\section*{Critical speed for engulfing a heavy inclusion at a rising interface}

A crystal grows upward into its melt behind a planar horizontal front of speed $V>0$. A sphere of radius $R$ sits in the melt above the front and is denser than the melt by $\Delta\rho>0$. I want the largest $V$ at which the front still pushes the sphere ahead of itself.

\subsection*{Conventions}

Upward forces and velocities are positive. The crystal already grown is at rest in the laboratory. I write $s$ for the current smallest distance between sphere and front, and $d$ for the minimum gap, a fixed length below which I count the sphere as engulfed. Pushing therefore means that $s\ge d$ is kept for all time. The melt has viscosity $\mu$, and gravity is $g$.

The constant $A>0$ measures a van der Waals \emph{repulsion} between sphere and crystal across the melt. In the convention where a positive Hamaker constant $A_{\mathrm H}$ means attraction, $A=-A_{\mathrm H}$. Two parallel surfaces at distance $h$ then repel with the pressure
\begin{equation}
\Pi(h)=\frac{A}{6\pi h^{3}} .
\end{equation}

The weight less the buoyancy is
\begin{equation}
W=\frac{4\pi}{3}R^{3}\Delta\rho\,g ,
\end{equation}
and it points down, towards the front. The result I shall derive twice is
\begin{equation}
V_c=\frac{A}{36\pi\mu R d}-\frac{2R\,\Delta\rho\,g\,d}{9\mu}.
\end{equation}

Near the axis the gap has the profile
\begin{equation}
h(r)=s+\frac{r^{2}}{2R},\qquad r\,dr=R\,dh ,
\end{equation}
which is the leading form of $s+R-\sqrt{R^{2}-r^{2}}$ for $r\ll R$. I keep the leading order in $s/R$ throughout, so integrals over the gap may be extended to $h\to\infty$ when they converge.

\subsection*{Route 1: pressures on a steadily pushed sphere}

I look for a steady state. The sphere moves at the speed of the front, $s$ is constant, and the forces on the sphere add to zero.

\paragraph{Repulsion.} I let each ring of the sphere feel the pressure between parallel surfaces at the local distance $h$. The upward force is
\begin{equation}
F=\int_0^\infty \Pi(h)\,2\pi r\,dr
=2\pi R\int_s^\infty\frac{A}{6\pi h^{3}}\,dh
=\frac{AR}{6s^{2}} .
\end{equation}

\paragraph{Flow that feeds the front.} In the frame of the front the sphere stands still, and melt passes into the crystal at speed $V$. I take crystal and melt to have equal densities. Inside a cylinder of radius $r$ the front consumes the volume $\pi r^{2}V$ per unit time, and this volume must enter through the side of height $h$. The mean radial velocity is therefore
\begin{equation}
\bar u=-\frac{rV}{2h},
\end{equation}
where the minus sign means inward flow. With $z$ measured from the front, the lubrication equation $dp/dr=\mu\,\partial^{2}u/\partial z^{2}$ and no slip at $z=0$ and $z=h$ give
\begin{equation}
u=\frac{1}{2\mu}\frac{dp}{dr}\,z(z-h),\qquad
\bar u=-\frac{h^{2}}{12\mu}\frac{dp}{dr}.
\end{equation}
Here $p$ is the pressure in excess of the hydrostatic one, whose effect is already contained in $W$. Equating the two expressions for $\bar u$,
\begin{equation}
\frac{dp}{dr}=\frac{6\mu Vr}{h^{3}} .
\end{equation}
With $r\,dr=R\,dh$ and $p\to0$ outside the gap,
\begin{equation}
p=-\frac{3\mu VR}{h^{2}} .
\end{equation}
The pressure under the sphere is lowered, so the sphere is drawn towards the front with the force
\begin{equation}
\int_0^\infty p\,2\pi r\,dr
=-6\pi\mu VR^{2}\int_s^\infty\frac{dh}{h^{2}}
=-\frac{6\pi\mu VR^{2}}{s}.
\end{equation}

\paragraph{Balance.} Repulsion acts upward, while suction and weight act downward:
\begin{equation}
\frac{AR}{6s^{2}}=\frac{6\pi\mu VR^{2}}{s}+\frac{4\pi}{3}R^{3}\Delta\rho\,g .
\end{equation}
Multiplication by $s/(6\pi\mu R^{2})$ gives the speed that belongs to a steady gap $s$:
\begin{equation}
V=f(s),\qquad
f(s)=\frac{A}{36\pi\mu Rs}-\frac{2R\,\Delta\rho\,g\,s}{9\mu}.
\end{equation}

\paragraph{Largest speed.} The slope
\begin{equation}
f'(s)=-\frac{A}{36\pi\mu Rs^{2}}-\frac{2R\,\Delta\rho\,g}{9\mu}
\end{equation}
is negative for every $s>0$. A faster front thus needs a smaller gap. Among the allowed gaps $s\ge d$ the largest speed belongs to $s=d$, so a steady state requires $V\le f(d)$. Conversely, $f$ is continuous and falls from $f(d)$ to $-\infty$ as $s$ grows, so each $V$ with $0<V\le f(d)$ has one steady gap $s\ge d$. Hence $V_c=f(d)$, which is the stated result.

\subsection*{Route 2: energy, dissipation and the motion of the gap}

Now I do not assume a steady state. The sphere has its own velocity $v$, and the gap changes at the rate
\begin{equation}
\dot s=v-V .
\end{equation}
I find $v$ from an energy and a dissipation.

\paragraph{Interaction energy.} I assign to two volume elements, one in the crystal and one in the sphere, at distance $\ell$, the effective energy $C/\ell^{6}$ per product of their volumes, with $C>0$. An element at height $z$ above the crystal then has the energy per volume
\begin{equation}
w(z)=\int_z^\infty d\zeta\int_0^\infty\frac{2\pi C\,q\,dq}{(q^{2}+\zeta^{2})^{3}}
=\int_z^\infty\frac{\pi C}{2\zeta^{4}}\,d\zeta
=\frac{\pi C}{6z^{3}} .
\end{equation}
For a thick parallel slab at distance $h$ the energy per area is $\int_h^\infty w\,dz$, and its repulsive pressure is $w(h)$. Comparison with $\Pi(h)$ fixes $A=\pi^{2}C$.

The horizontal slice of the sphere at height $z$ has area $\pi(z-s)(2R+s-z)$. Summing the force $-w'(z)=A/(2\pi z^{4})$ per volume over all slices gives, with $U(s)$ the energy of the whole sphere,
\begin{equation}
-U'(s)=\int_s^{s+2R}\frac{A}{2z^{4}}(z-s)(2R+s-z)\,dz
=\frac{2AR^{3}}{3s^{2}(s+2R)^{2}} .
\end{equation}
For $s\ll R$ this becomes $AR/(6s^{2})$.

\paragraph{Dissipation.} In the laboratory the melt touching the crystal is at rest. Freezing turns resting melt into resting crystal of equal density, so $V$ does not enter the instantaneous flow. The lower side of the sphere rises at $v$. Let $q(r)$ now denote the inward volume flux per unit circumference. Incompressibility gives
\begin{equation}
2\pi r\,q=\pi r^{2}v,\qquad q=\frac{rv}{2}.
\end{equation}

By Helmholtz's theorem, slow viscous flow dissipates least among the incompressible flows with the same boundary velocities. To leading order in the thin gap the dissipation per area is $\mu\int_0^h(\partial u/\partial z)^{2}dz$, where $u$ is now the inward velocity. Since $u$ vanishes at both surfaces, integration by parts gives
\begin{equation}
q=\int_0^h u\,dz=-\int_0^h\left(z-\frac h2\right)\frac{\partial u}{\partial z}\,dz .
\end{equation}
The Cauchy--Schwarz inequality then yields
\begin{equation}
q^{2}\le\frac{h^{3}}{12}\int_0^h\left(\frac{\partial u}{\partial z}\right)^{2}dz ,
\end{equation}
with equality for $\partial u/\partial z\propto z-h/2$. The profile $u=6qz(h-z)/h^{3}$ has this slope and the required flux, so the least dissipation per area is $12\mu q^{2}/h^{3}$. Over the whole gap, with $r^{2}=2R(h-s)$,
\begin{equation}
\begin{aligned}
\Phi&=\int_0^\infty\frac{12\mu q^{2}}{h^{3}}\,2\pi r\,dr
=12\pi\mu R^{2}v^{2}\int_s^\infty\frac{h-s}{h^{3}}\,dh\\
&=12\pi\mu R^{2}v^{2}\left(\frac1s-\frac1{2s}\right)
=\frac{6\pi\mu R^{2}v^{2}}{s}.
\end{aligned}
\end{equation}

\paragraph{Velocity of the sphere.} For motion without inertia and with linear friction, Onsager's variational principle selects the $v$ that minimises half the dissipation plus the rate of change of the energy. With $V$ prescribed, this function is
\begin{equation}
\mathcal R(v)=\frac{3\pi\mu R^{2}}{s}v^{2}+U'(s)(v-V)+Wv .
\end{equation}
Setting $d\mathcal R/dv=0$ and inserting the leading form of $U'$,
\begin{equation}
v=\frac{s}{6\pi\mu R^{2}}\left(\frac{AR}{6s^{2}}-W\right)
=\frac{A}{36\pi\mu Rs}-\frac{2R\,\Delta\rho\,g\,s}{9\mu}.
\end{equation}
I call the right-hand side $f(s)$. The gap obeys
\begin{equation}
\dot s=f(s)-V .
\end{equation}

\paragraph{Threshold.} Both terms of $f$ decrease as $s$ grows. Let the gap start at $s_0>d$.

\begin{itemize}
\item If $V<f(d)$, then $\dot s>0$ at $s=d$, and the gap cannot cross $d$. It tends to the root $s_*>d$ of $f(s)=V$, because $\dot s$ is positive below this root and negative above it.
\item If $V=f(d)$, the root is $d$ itself. As $f$ is smooth there, the gap approaches $d$ without reaching it in finite time.
\item If $V>f(d)$, then $\dot s\le f(d)-V<0$ for all $s\ge d$. The gap reaches $d$ no later than
\begin{equation}
t_{\max}=\frac{s_0-d}{V-f(d)} .
\end{equation}
\end{itemize}

The boundary between pushing and engulfing is again $V_c=f(d)$. This route also shows that the steady state with $s_*>d$ is stable.

\subsection*{What each route assumes}

Both routes assume a smooth rigid sphere, a front that stays planar under it, equal densities of crystal and melt, a Newtonian melt without slip or inertia, and $s\ll R$. Both use conservation of volume in the gap and take $d$ as a given length independent of $R$ and $V$.

Route 1 further assumes a steady state, a repulsive pressure that depends on the local distance alone, and an excess melt pressure that vanishes outside the gap. It obtains the drag by integrating that pressure.

Route 2 assumes additive pair energies, dissipation confined to the gap, and Onsager's principle. It needs no steady state, but the flow must follow the instantaneous gap. It obtains the drag from a minimum of dissipation.

\subsection*{A model inclusion at an ingot interface}

I model a silicon carbide sphere of diameter 10 $\mu$m at a silicon ingot interface, so $R$ is 5 $\mu$m. The assumed parameters are a melt viscosity of 0.0007 Pa\,s, a repulsion constant $A$ of 10⁻²⁰ J, an excess density of 600 kg/m$^3$ and a minimum gap of 10 nm. Gravity is 9.81 m/s$^2$. The numbers below belong to this model.

The repulsive term of $V_c$ is 2.53 $\mu$m/s and the weight term is 0.0934 $\mu$m/s. Their difference is
\begin{equation}
V_c=\text{2.43}\ \mu\mathrm{m/s}.
\end{equation}
At the minimum gap, the force from the full sphere integral divided by its leading form is $(1+d/2R)^{-2}$, here 0.9980.

For a front at 1 $\mu$m/s, below $V_c$, I write $f(s)=a/s-bs$ with $a=A/(36\pi\mu R)$ and $b=2R\Delta\rho g/(9\mu)$. The positive root of $bs^{2}+Vs-a=0$ is
\begin{equation}
s_*=\frac{-V+\sqrt{V^{2}+4ab}}{2b},
\end{equation}
which is 21.1 nm. It exceeds $d$, and the sphere is pushed.

For a front at 4 $\mu$m/s, above $V_c$, and a starting gap of 100 nm, the time to engulfment is
\begin{equation}
t=\int_d^{s_0}\frac{ds}{V-f(s)} ,
\end{equation}
which is 0.0243 s. The bound $t_{\max}$ is 0.0574 s.

The weight also sets a limit on size. The condition $V_c>0$ is equivalent to
\begin{equation}
R<R_0=\frac1d\sqrt{\frac{A}{8\pi\Delta\rho\,g}} ,
\end{equation}
and $R_0$ is 26.0 $\mu$m in this model. With the same $d$, a sphere of radius $R_0$ or larger is engulfed at every upward front speed $V>0$.

How does the weight change the dependence of the critical speed on the size of the sphere? The plot shows $V_c$ and its repulsive term alone against $R$, with $A$ = 10⁻²⁰ J, $\mu$ = 0.0007 Pa\,s, $\Delta\rho$ = 600 kg/m$^3$, $d$ = 10 nm and $g$ = 9.81 m/s$^2$ held fixed. Both curves fall as $R$ grows, but the repulsive term stays positive, while the weight takes $V_c$ through zero at $R_0$.

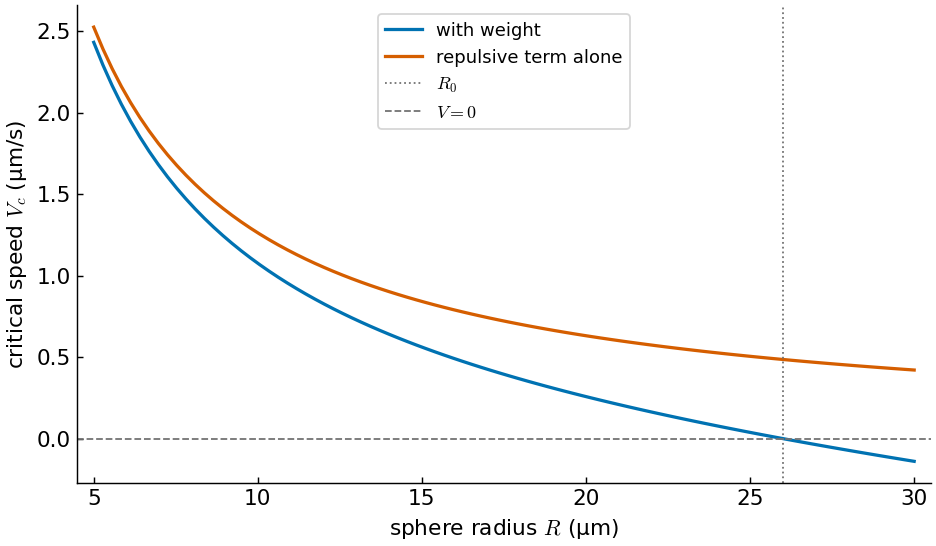

